## Grazing-incidence fluorescence of a Gaussian implant

### Premises and result

A flat substrate fills $z>0$, with $z$ counted into the solid. A plane wave of unit amplitude, vacuum wavenumber $k$ and time factor $e^{-i\omega t}$ arrives from vacuum at the grazing angle $\theta$, with $0<\theta<\pi/2$ measured from the surface. Its electric field is parallel to the surface and perpendicular to the plane of incidence. The substrate is nonmagnetic and has the refractive index $n=1-\delta+i\beta$ with $\beta>0$. The vertical wavenumbers in vacuum and in the substrate are

$$
p=k\sin\theta,\qquad K=k\sqrt{n^2-\cos^2\theta},\qquad \operatorname{Im}K>0 .
$$

The implanted atoms have the concentration

$$
c(z)=\frac{N}{s\sqrt{2\pi}}\,\exp\!\left[-\frac{(z-R)^2}{2s^2}\right],\qquad z>0,
$$

with range $R>0$ and straggle $s>0$. The dose $N$ is the area of the full Gaussian, including the part that the formula would place at $z<0$. That part holds no atoms and emits nothing.

The implant is dilute: it changes neither $n$ nor the attenuation of the fluorescence. Each atom is excited at a rate proportional to the local $|E|^2$. Its fluorescence leaves on a straight path at the internal angle $\psi$ to the surface and is attenuated with the linear coefficient $\mu_f$. The detector views a fixed surface area that is uniformly illuminated at every $\theta$. The signal is then

$$
S(\theta)=C\int_0^\infty c(z)\,|E(z)|^2\,e^{-\mu_f z/\sin\psi}\,dz ,
$$

where $C$ contains the incident flux, the excitation cross-section, the fluorescence yield, the viewed area and the detection efficiency. None of these depends on $\theta$ or $z$.

The result to be derived is

$$
\boxed{\,S(\theta)=C\,|t(\theta)|^2\,\frac N2\,
\exp\!\left(-qR+\frac{q^2s^2}{2}\right)
\operatorname{erfc}\!\left(\frac{qs^2-R}{s\sqrt2}\right)}
$$

with

$$
t=\frac{2p}{p+K},\qquad q=2\operatorname{Im}K+\frac{\mu_f}{\sin\psi}.
$$

The first term of $q$ is the inverse depth at which the exciting intensity has fallen by the factor $e$. The second is the escape attenuation per unit depth.

### First derivation: boundary conditions and a completed square

**Field.** In vacuum the vertical dependence of the field is $e^{ipz}+r\,e^{-ipz}$. In the substrate it is $t\,e^{iKz}$, since the other exponential grows with depth. Continuity of the tangential electric and magnetic fields makes $E$ and $dE/dz$ continuous at $z=0$:

$$
1+r=t,\qquad p(1-r)=Kt .
$$

Multiplying the first equation by $p$ and adding the second gives $2p=(p+K)t$, hence $t=2p/(p+K)$. The intensity in the substrate is

$$
|E(z)|^2=|t|^2e^{-2z\operatorname{Im}K}.
$$

With the escape factor, the signal becomes $S=C|t|^2F(q)$, where

$$
F(q)=\int_0^\infty c(z)\,e^{-qz}\,dz .
$$

**Depth integral.** The exponent of the integrand is a shifted square plus a constant:

$$
-\frac{(z-R)^2}{2s^2}-qz
=-\frac{(z-R+qs^2)^2}{2s^2}-qR+\frac{q^2s^2}{2}.
$$

Substitute $u=(z-R+qs^2)/(s\sqrt2)$, so that $dz=s\sqrt2\,du$. The lower limit $z=0$ becomes $u_0=(qs^2-R)/(s\sqrt2)$. Therefore

$$
F(q)=\frac{N}{\sqrt\pi}\,e^{-qR+q^2s^2/2}\int_{u_0}^{\infty}e^{-u^2}du .
$$

The definition $\operatorname{erfc}u_0=(2/\sqrt\pi)\int_{u_0}^\infty e^{-u^2}du$ turns this into

$$
F(q)=\frac N2\,e^{-qR+q^2s^2/2}\operatorname{erfc}\!\left(\frac{qs^2-R}{s\sqrt2}\right),
$$

and multiplication by $C|t|^2$ gives the result.

### Second derivation: scattering equation and a differential equation in $q$

**Field.** This route uses no reflected amplitude and no matching at the surface. The substrate is treated as a source of scattered waves in vacuum. With $v=k^2(n^2-1)$ for $z>0$ and zero source for $z<0$, the wave equation reads

$$
E''+p^2E=-vE .
$$

The outgoing solution of $g''+p^2g=-\delta_D(z-z')$, where $\delta_D$ is the Dirac delta function, is $g=(i/2p)e^{ip|z-z'|}$. Hence

$$
E(z)=e^{ipz}+\frac{iv}{2p}\int_0^\infty e^{ip|z-z'|}E(z')\,dz' .
$$

Insert $E=t\,e^{iKz}$ for $z>0$. Splitting the integral at $z'=z$ gives

$$
\int_0^\infty e^{ip|z-z'|}e^{iKz'}dz'
=\frac{e^{iKz}-e^{ipz}}{i(K-p)}-\frac{e^{iKz}}{i(K+p)}
=\frac{2p\,e^{iKz}}{i(K^2-p^2)}-\frac{e^{ipz}}{i(K-p)} .
$$

The definitions of $K$ and $p$ give $K^2-p^2=v$. The scattering equation therefore becomes

$$
t\,e^{iKz}=e^{ipz}+t\,e^{iKz}-t\,\frac{K+p}{2p}\,e^{ipz}.
$$

The two vacuum waves must cancel inside the substrate, which requires $t=2p/(p+K)$.

This decaying solution is unique. The difference $D$ of two decaying solutions obeys $D''+K^2D=0$ for $z>0$, so $D=A\,e^{iKz}$. The scattering equation without its incident wave then demands $A(K+p)/(2p)=0$. Since $\operatorname{Im}K>0$ and $p$ is real, $K+p\ne0$ and $A=0$.

The squared modulus of the field, multiplied by the escape factor, again reduces the signal to $C|t|^2F(q)$.

**Depth integral.** Here $q$ is treated as a free positive variable of $F$, while $|t|^2$ stays outside. The Gaussian obeys

$$
s^2c'(z)=-(z-R)\,c(z).
$$

Multiply by $e^{-qz}$ and integrate over $z>0$. Integration by parts gives $s^2[-c(0)+qF]$ on the left. Since $F'(q)=-\int_0^\infty z\,c\,e^{-qz}dz$, the right side is $F'+RF$. Thus

$$
F'(q)+(R-qs^2)F(q)=-s^2c(0).
$$

The integrating factor $e^{Rq-s^2q^2/2}$ yields

$$
\frac{d}{dq}\left[F\,e^{Rq-s^2q^2/2}\right]=-s^2c(0)\,e^{Rq-s^2q^2/2}.
$$

The bound $0<F(q)\le N/(qs\sqrt{2\pi})$ follows from the peak value of the Gaussian. It makes the bracket vanish as $q\to\infty$. Integration from $q$ to infinity gives

$$
F(q)=s^2c(0)\,e^{-Rq+s^2q^2/2}\int_q^\infty e^{Rw-s^2w^2/2}\,dw .
$$

With $y=(s^2w-R)/(s\sqrt2)$, the exponent is $R^2/(2s^2)-y^2$ and $dw=(\sqrt2/s)\,dy$. The integral therefore equals

$$
e^{R^2/(2s^2)}\,\frac{\sqrt2}{s}\,\frac{\sqrt\pi}{2}\,
\operatorname{erfc}\!\left(\frac{qs^2-R}{s\sqrt2}\right).
$$

Since $c(0)=N e^{-R^2/(2s^2)}/(s\sqrt{2\pi})$, the exponentials in $R^2$ cancel and the remaining constants combine to $N/2$. This is the same $F(q)$, and $S=C|t|^2F$ is the stated result.

### Retained dose and mean emission depth

At $q=0$ the depth integral counts the atoms in the solid:

$$
N_{\rm in}=F(0)=\frac N2\operatorname{erfc}\!\left(-\frac{R}{s\sqrt2}\right).
$$

If $N_{\rm in}$ is the specified dose, this equation supplies the $N$ that belongs in the curve.

The differential equation also gives the mean depth of the atoms weighted by their detected signal:

$$
\langle z\rangle=-\frac{F'}{F}=R-qs^2+\frac{s^2c(0)}{F(q)} .
$$

Its derivative with respect to $q$ is minus the weighted variance of $z$. A larger $q$ therefore moves the mean emission depth towards the surface.

### Model of a shallow arsenic implant

Consider a model of As implanted at 5 keV into Si. The assumed range and straggle are $R=$ 8 nm and $s=$ 3 nm. The exciting photons have an energy of 12.5 keV, assumed to lie above the absorption edge used. The assumed optical constants are $\delta=$ 3 × 10⁻⁶ and $\beta=$ 3 × 10⁻⁸, and the assumed escape coefficient is $\mu_f=$ 70 cm$^{-1}$. The detector accepts fluorescence along the surface normal, so $\psi=\pi/2$. All results below belong to this model.

The reference angle $\theta_c=\sqrt{2\delta}$ is 2.45 mrad. The fraction of the full Gaussian dose inside the solid is $N_{\rm in}/N=$ 0.9962. The closed curve gives:

| $\theta/\theta_c$ | $\lvert t\rvert^2$ | $1/q$ (nm) | $F/N$ | $S/(CN)$ | $\langle z\rangle$ (nm) |
|---:|---:|---:|---:|---:|---:|
| 0.5 | 0.994 | 3.72 | 0.156 | 0.155 | 5.80 |
| 1 | 3.47 | 45.6 | 0.837 | 2.91 | 7.84 |
| 2 | 1.15 | 1110 | 0.989 | 1.14 | 8.03 |

Of these three angles, the middle one gives the largest signal. The mean emission depth increases down the table as $q$ decreases.

Why does the signal peak so close to $\theta_c$? The plot shows $S/(CN)$ and its two factors, $|t|^2$ and $F/N$, in a narrow range of angles around $\theta_c$, with $R=$ 8 nm, $s=$ 3 nm and the other parameters of the model held fixed. The factor $|t|^2$ has its maximum slightly below $\theta_c$, where $F/N$ is still rising steeply, so their product peaks at a larger angle, almost at $\theta_c$ itself.

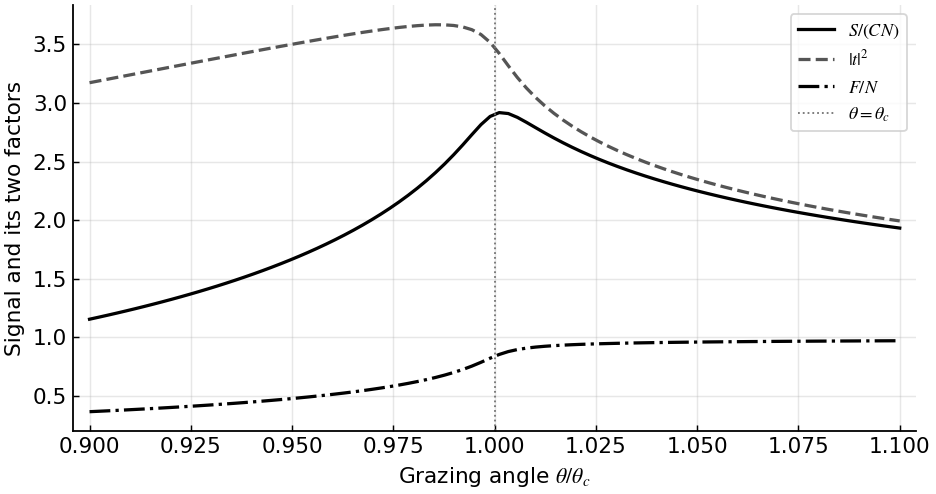

A layer of the same $N$ concentrated at $z=R$ would give $F=Ne^{-qR}$. The ratio of the Gaussian signal to that of this layer is

$$
\frac{F}{Ne^{-qR}}=\frac12\,e^{q^2s^2/2}\operatorname{erfc}\!\left(\frac{qs^2-R}{s\sqrt2}\right).
$$

It equals 1.34, 0.998 and 0.9961 at the three angles. At the first angle the ratio exceeds one, because the added weight of the atoms shallower than $R$ outweighs the reduced weight of the deeper atoms and the loss of the tail at $z<0$ together. At the other two it is below one.

### What each route assumes

Both routes use the premises stated at the start: a flat and uniform substrate, the stated polarization, a dilute Gaussian profile cut at the surface, excitation proportional to $|E|^2$, straight-path escape and a fixed viewed area.

The first route further assumes:

- The tangential electric and magnetic fields are continuous at a sharp surface.
- The substrate field decays with depth.
- The depth integral is evaluated at one fixed $q$, with no use of its values at other $q$.

The second route further assumes:

- The substrate responds locally, through the source term $vE$.
- Scattered waves are outgoing, and the substrate field decays with depth.
- $F$ may be differentiated under the integral. The Gaussian decay of $c(z)$ ensures this.
- $F$ is continued to all larger $q$ with $c(z)$ held fixed, and its bound at large $q$ fixes the constant of integration.